\section*{Comments on sampling the screened Rutherford angle}

\paragraph{``Proportional to'': which density is meant.}
Let $\theta\in[0,\pi]$ be the polar deflection in one elastic collision, and let the cross section be independent of azimuth,
\begin{equation}
\frac{d\sigma}{d\Omega}\propto\frac{1}{(1-\cos\theta+2\eta)^2},\qquad \eta>0 .
\end{equation}
The variable that removes the solid-angle factor is $x=1-\cos\theta\in[0,2]$. Since $dx=\sin\theta\,d\theta$, integration over azimuth gives $d\Omega\to 2\pi\,dx$, and no factor $\sin\theta$ is left over. The integral needed for the normalisation is
\begin{equation}
\int_0^2\frac{dx}{(x+2\eta)^2}=\frac{1}{2\eta}-\frac{1}{2+2\eta}=\frac{1}{2\eta(1+\eta)},
\end{equation}
so the probability density of $x$ is
\begin{equation}
p(x)=\frac{2\eta(1+\eta)}{(x+2\eta)^2}.
\end{equation}
The integral diverges for $\eta\to0$. A normalised density on the full range of angles therefore requires $\eta>0$.

\paragraph{``A uniform random number gives'': the missing inversion.}
The distribution function is
\begin{equation}
F(x)=\int_0^x p(t)\,dt=\frac{(1+\eta)\,x}{x+2\eta}.
\end{equation}
It rises strictly from $F(0)=0$ to $F(2)=1$. Put $F(x)=R$ and collect the terms in $x$, which gives $x(1+\eta-R)=2\eta R$. Hence
\begin{equation}
\cos\theta=1-\frac{2\eta R}{1+\eta-R},\qquad 0<R<1 .
\end{equation}
If $R$ is uniform on $(0,1)$ and $X$ is the value of $x$ computed from it, monotonicity gives $P(X\le x)=P(R\le F(x))=F(x)$. The sampled angle thus follows the stated cross section without approximation.

Small $R$ means small deflection. Because $1-R$ is also uniform, the map $x=2\eta(1-R)/(\eta+R)$ has the same distribution, but it assigns large deflections to small $R$. Statements about a particular $R$ below refer to the first map.

\paragraph{``Polar angle'': a form without the cosine.}
From the map, $2-x=2(1+\eta)(1-R)/(1+\eta-R)$. Since $\tan^2(\theta/2)=x/(2-x)$,
\begin{equation}
\tan^2\frac{\theta}{2}=\frac{\eta R}{(1+\eta)(1-R)} .
\end{equation}

\paragraph{``$\eta$'': what the parameter stands for.}
Take a central potential $V(r)\propto e^{-r/a}/r$ with screening length $a$, and the spinless first Born approximation, in which $d\sigma/d\Omega$ is an angle-independent factor times the squared Fourier transform of $V$. For momentum transfer $\hbar q$,
\begin{equation}
\tilde V(q)\propto\frac{4\pi}{q}\int_0^\infty e^{-r/a}\sin(qr)\,dr=\frac{4\pi}{q^2+a^{-2}} .
\end{equation}
Elastic scattering at wave number $k$ has $q=2k\sin(\theta/2)$, so $q^2=2k^2(1-\cos\theta)$ and
\begin{equation}
q^2+a^{-2}=2k^2\left(1-\cos\theta+\frac{1}{2k^2a^2}\right),\qquad \eta=\frac{1}{4k^2a^2}.
\end{equation}
The wave number follows from the kinetic energy $E$ through $\hbar k c=\sqrt{E(E+2m_ec^2)}$.

\paragraph{An inverse problem: from a collision log to the parameters.}
A transport calculation follows electrons of 20 keV through random scatterers that stand for the atoms of a silicon substrate. Collisions are elastic and the energy is held fixed. Free paths are independent and exponentially distributed with mean $\lambda$, and each deflection is drawn independently from $p(x)$. The total path length, summed over all electrons, is fixed at $L=$ 2 mm. The log has lost the input parameters and all deflections below $\theta_1=$ 5$^\circ$. It keeps two counts:
\begin{itemize}
\item $A=$ 34800 deflections with $\theta_1\le\theta<\theta_2$, where $\theta_2=$ 20$^\circ$;
\item $B=$ 3740 deflections with $\theta\ge\theta_2$.
\end{itemize}
These values are made for the exercise, and the counts are rounded to the nearest 10. Find $\eta$, $\lambda$ and $a$ with their errors. The answers describe this model, not measured silicon.

\paragraph{Solution, first step: eliminate the unseen collisions.}
Write $x_i=1-\cos\theta_i$ and $N=A+B$. The probability of a deflection beyond $x$ is
\begin{equation}
S(x)=1-F(x)=\frac{\eta(2-x)}{x+2\eta}.
\end{equation}
Let $M=L/\lambda$ be the expected number of collisions. Equating observed and expected counts gives $N=M\,S(x_1)$ and $B=M\,S(x_2)$. Their ratio is free of $M$. With
\begin{equation}
Q=\frac{B}{N}\,\frac{2-x_1}{2-x_2}=\frac{x_1+2\eta}{x_2+2\eta},
\end{equation}
the solution is
\begin{equation}
\eta=\frac{Qx_2-x_1}{2(1-Q)},\qquad
\lambda=\frac{L}{N}\,\frac{\eta(2-x_1)}{x_1+2\eta}.
\end{equation}
A positive $\eta$ requires $x_1/x_2<Q<1$. On that interval $d\eta/dQ=(x_2-x_1)/[2(1-Q)^2]>0$, so the solution is unique. Here $x_1/x_2=$ 0.0631 and $Q=$ 0.0999, which satisfies the condition. The results are
\begin{itemize}
\item $\eta=$ 0.00123;
\item $\lambda=$ 20.4 nm;
\item $a=1/(2k\sqrt{\eta})=$ 0.0195 nm.
\end{itemize}
The expected number of collisions is $M=$ 9.83 × 10⁴, of which the log shows the fraction 0.392.

The two curves cross once, at the inferred pair $(\eta,\lambda)$. Each shows the mean free path $\lambda=L\,S(x_i)/N_i$ that one count alone would require for a given $\eta$, with $N_1=N$ and $N_2=B$, at fixed $L=$ 2 mm, $\theta_1=$ 5$^\circ$ and $\theta_2=$ 20$^\circ$. Towards small $\eta$ the curves become nearly parallel on the logarithmic axes, since both required values of $\lambda$ become proportional to $\eta$.

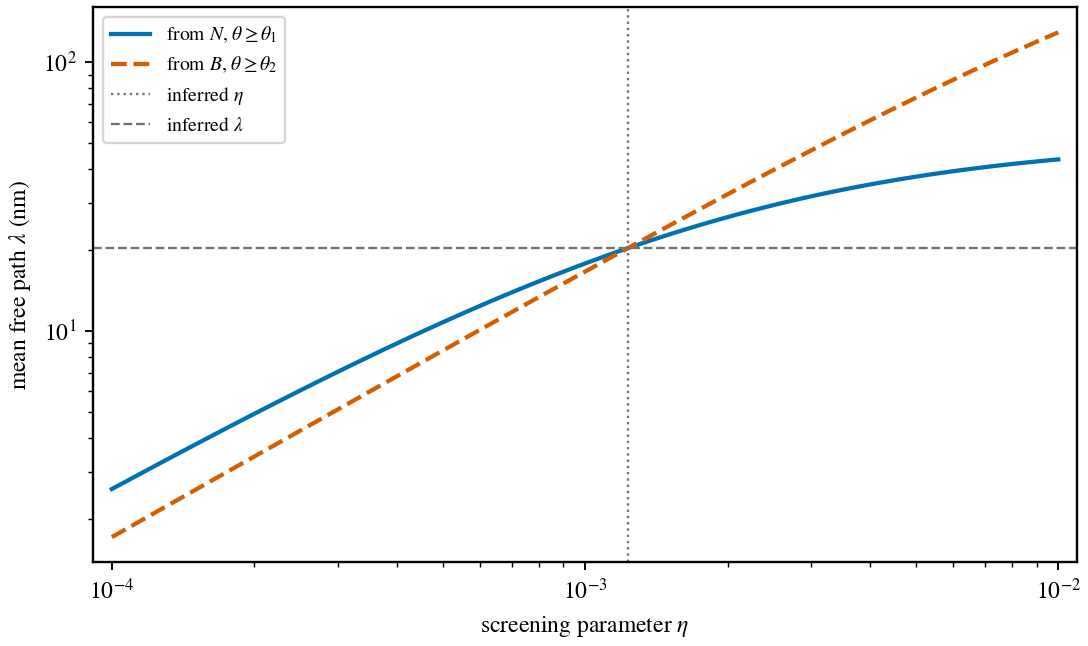

\paragraph{Solution, second step: errors of the counts.}
With exponential free paths and a fixed total path, the number of collisions is Poisson distributed. Sorting independent deflections into classes makes $A$ and $B$ independent Poisson variables, whose variances are estimated by $A$ and $B$. To first order,
\begin{equation}
\delta\ln Q=\frac{\delta B}{B}-\frac{\delta N}{N}=\frac{A}{N}\left(\frac{\delta B}{B}-\frac{\delta A}{A}\right),
\qquad
\mathrm{Var}(\ln Q)=\frac{A}{NB}.
\end{equation}
The covariance of $\ln Q$ with $\ln N$ is $(A/N^2)(1-1)=0$. The shape information in $Q$ and the rate information in $N$ are therefore uncorrelated to this order.

\paragraph{Solution, third step: amplification in $\eta$.}
Insert $1-Q=(x_2-x_1)/(x_2+2\eta)$ into $d\eta/dQ$ to obtain
\begin{equation}
\delta\ln\eta=K\,\delta\ln Q,\qquad
K=\frac{(x_1+2\eta)(x_2+2\eta)}{2\eta(x_2-x_1)} .
\end{equation}
The relative standard error of $\eta$ is thus $s_\eta=K\sqrt{A/(NB)}$. Here $K=$ 2.83 and $s_\eta=$ 4.39 per cent. Since $a\propto\eta^{-1/2}$ at fixed energy, the relative error of $a$ is $s_\eta/2=$ 2.20 per cent.

At fixed thresholds $K\to\infty$ as $\eta\to0$. In that limit $S(x)\to\eta(2-x)/x$, so both counts depend on the parameters through the product $M\eta$ alone, and the two factors can't be separated.

Rounding shifts each count by at most $d$, half the rounding step. Then $|\delta\ln Q|\le(A/N)\,d\,(1/A+1/B)=d/B$, and the relative shift of $\eta$ is at most $Kd/B=$ 0.378 per cent. This is less than a tenth of $s_\eta$. The standard errors quoted here are those of counting.

\paragraph{Solution, fourth step: $\lambda$ inherits part of the error.}
Differentiating the logarithm of $\lambda$ gives
\begin{equation}
\delta\ln\lambda=w\,\delta\ln\eta-\delta\ln N,\qquad w=\frac{x_1}{x_1+2\eta},
\end{equation}
and, because the two terms are uncorrelated,
\begin{equation}
s_\lambda^2=w^2s_\eta^2+\frac1N .
\end{equation}
With $w=$ 0.607, the relative error is $s_\lambda=$ 2.71 per cent, or 0.55 nm. The correlation coefficient of $\ln\lambda$ and $\ln\eta$ is $ws_\eta/s_\lambda=$ 0.982. A value of $\eta$ that is too large is thus accompanied by a value of $\lambda$ that tends to be too large.

\paragraph{Why the two errors must travel together.}
Azimuths are uniform, so each collision multiplies the mean direction vector by $\langle\cos\theta\rangle$. In an unbounded medium, with the energy still fixed, the mean total displacement along the initial direction is
\begin{equation}
\lambda_{\rm tr}=\lambda\sum_{n=0}^{\infty}\langle\cos\theta\rangle^n=\frac{\lambda}{\langle x\rangle}.
\end{equation}
The density $p(x)$ gives
\begin{equation}
\langle x\rangle=2\eta\left[(1+\eta)\Lambda-1\right],\qquad \Lambda=\ln\left(1+\frac1\eta\right).
\end{equation}
Its logarithmic derivative is
\begin{equation}
g=\frac{d\ln\langle x\rangle}{d\ln\eta}=\frac{(1+2\eta)\Lambda-2}{(1+\eta)\Lambda-1},
\end{equation}
and therefore
\begin{equation}
s_{\rm tr}^2=(w-g)^2s_\eta^2+\frac1N .
\end{equation}
The log yields $\lambda_{\rm tr}=$ 1450 nm with a relative error of 1.09 per cent. This is smaller than the error of $\lambda$ itself, because $w$ and $g=$ 0.826 partly cancel. Treating $\lambda$ and $\eta$ as independent would give $\sqrt{s_\lambda^2+g^2s_\eta^2}=$ 4.53 per cent instead.

\paragraph{Back to the sampling formula: error of a drawn angle.}
At fixed $R$, differentiation of the map gives
\begin{equation}
\frac{\partial\ln x}{\partial\ln\eta}=\frac{1-R}{1+\eta-R}.
\end{equation}
From $dx=\sin\theta\,d\theta$ and $x/\sin\theta=\tan(\theta/2)$, the standard error of the angle in radians is
\begin{equation}
s_\theta=\tan\frac{\theta}{2}\;\frac{1-R}{1+\eta-R}\;s_\eta .
\end{equation}
For the inferred $\eta$ the map yields
\begin{itemize}
\item $R=1/2$, the median: $\theta=$ 4.02$^\circ$ with error 0.088$^\circ$;
\item $R=9/10$: $\theta=$ 12.0$^\circ$ with error 0.26$^\circ$.
\end{itemize}
The median lies below $\theta_1$, so more than half of the collisions are missing from the log. Their expected number and the distribution of their angles are estimated through the assumed form of $p(x)$.